I take $N$-component vectors $\theta$ of independent, equally likely signs $\pm1$, and real symmetric matrices $A$, $B$. The estimator $q_A=\theta^TA\theta$ has mean $\mathrm{tr}\,A$ and fluctuation $\sum_{i\ne j}A_{ij}\theta_i\theta_j$. For $i\ne j$ and $k\ne l$, independence gives $\langle\theta_i\theta_j\theta_k\theta_l\rangle=\delta_{ik}\delta_{jl}+\delta_{il}\delta_{jk}$, so the covariance and variance are
\begin{equation}\label{eq:var}
\mathrm{Cov}(q_A,q_B)=2\sum_{i\ne j}A_{ij}B_{ij},\qquad
V(A)=2\Big(\|A\|_F^2-\sum_iA_{ii}^2\Big).
\end{equation}
A resolution-of-identity integral $u^Tv$ is the case $A=(uv^T+vu^T)/2$. In a product of two averages over the same $N_s$ independent vectors, $N_s$ of the $N_s^2$ terms share a vector, giving a bias $\mathrm{Cov}/N_s$. Two independent sets remove it.

The assumption I examine is bandedness: $A_{ij}=0$ for sites more than $w$ apart on a chain or ring. It enters when I count terms in \eqref{eq:var}. With at most $2w$ partners per site and $|A_{ij}|\le a$ I get $V\le4wa^2N$, so the standard error per electron for $N_e$ electrons obeys
\begin{equation}
\epsilon=\frac{1}{N_e}\sqrt{\frac{V}{N_s}}\le 2a\sqrt{\frac{wN}{N_e}}\,(N_sN_e)^{-1/2}.
\end{equation}

To drop it, I write $A=A_w+T$, with $T$ the entries outside the band. The tail has no diagonal and shares no entry with $A_w$, so the mean is unchanged and the cross term vanishes:
\begin{equation}\label{eq:tail}
V(A)=V(A_w)+2\|T\|_F^2 .
\end{equation}

My model is a ring of $N=2N_e$ sites, half filled with spinless electrons at zero temperature. The on-site energies are zero and the hoppings alternate, $-t_1$ and $-t_2$, with $0<r=t_2/t_1<1$. In the Bloch basis the off-diagonal element of $H$ is $-t_1f$, with $f=1+re^{ik}$, and the gap is $2(t_1-t_2)$. The density matrix $P=(1-H/|H|)/2$ has $P_{ii}=1/2$ and no other entries within a sublattice. For a long ring, between sites $|2n-1|$ apart,
\begin{equation}
P_{2m+1,\,2m+2n}=\frac{c_n}{2},\qquad
c_n=\int_{-\pi}^{\pi}\frac{dk}{2\pi}\,e^{-ikn}\frac{f}{|f|}.
\end{equation}
Parseval's theorem gives $\sum_nc_n^2=1$. A nearest-neighbour band, $w=1$, keeps $c_0$ and $c_1$, so
\begin{equation}\label{eq:chain}
V(P)=N_e,\qquad V(P_1)=N_e(1-\Delta),\qquad \Delta=1-c_0^2-c_1^2 .
\end{equation}
Expanding $f/|f|=(1+re^{ik})^{1/2}(1+re^{-ik})^{-1/2}$ binomially, I find $c_0=1-r^2/4-3r^4/64+O(r^6)$ and $c_1=r/2+r^3/16+O(r^5)$. The tail term in \eqref{eq:tail} is therefore
\begin{equation}\label{eq:corr}
\frac{2\|T\|_F^2}{N_e}=\Delta=\frac{r^2}{4}-\frac{r^4}{32}+O(r^6).
\end{equation}
The first correction, $r^2/4$, comes from third neighbours, where $c_{-1}=-r/2+O(r^3)$.

With assumed hoppings $t_1=2$ eV and $t_2=1$ eV, the gap is 2 eV. The first correction is 0.0625, both terms of \eqref{eq:corr} give 0.0605, and the integrals give $\Delta=0.0603$. For $N_e=1000$ and $N_s=100$, the error per electron of $\mathrm{tr}\,P$ is 0.316\,\%. The banded value, 0.307\,\%, is too small by a relative 3.1\,\%. Estimating $(\mathrm{tr}\,P)^2$ from a single set has bias $N_e/N_s=10$, against 9.40 with the band. Two independent sets remove either bias, since that step used no band.

As the gap closes, $f/|f|\to e^{ik/2}$ and $c_0,c_1\to2/\pi$, so $\Delta\to1-8/\pi^2=0.189$, while $V(P)$ in \eqref{eq:chain} stays fixed. The reason is idempotency together with $P_{ii}=1/2$, which give $V(P)=2(N_e-N/4)=N_e$. Idempotency alone gives a bound: any orthogonal projector of rank $N_e$ has $\|P\|_F^2=N_e$, and \eqref{eq:var} then gives $\epsilon\le\sqrt{2/(N_sN_e)}$. For the electron count, dropping the band changes the prefactor by $(1-\Delta)^{-1/2}$ and leaves the $(N_sN_e)^{-1/2}$ law intact.

Against the full $\Delta$ from the integrals, the one- and two-term expansions in \eqref{eq:corr} lie close at the assumed $r=0.50$ but overshoot increasingly as the gap closes. I plot all three as functions of $r$ for a long ring with the band fixed at $w=1$. The full curve, the fraction of the variance that the band misses, rises from zero and levels off at $1-8/\pi^2=0.189$ as $r\to1$.

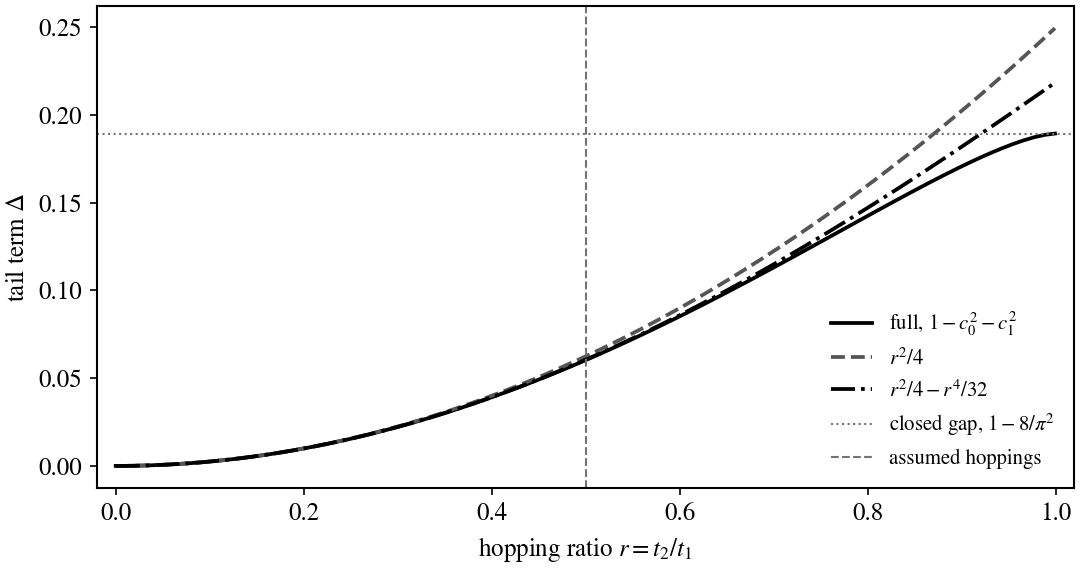

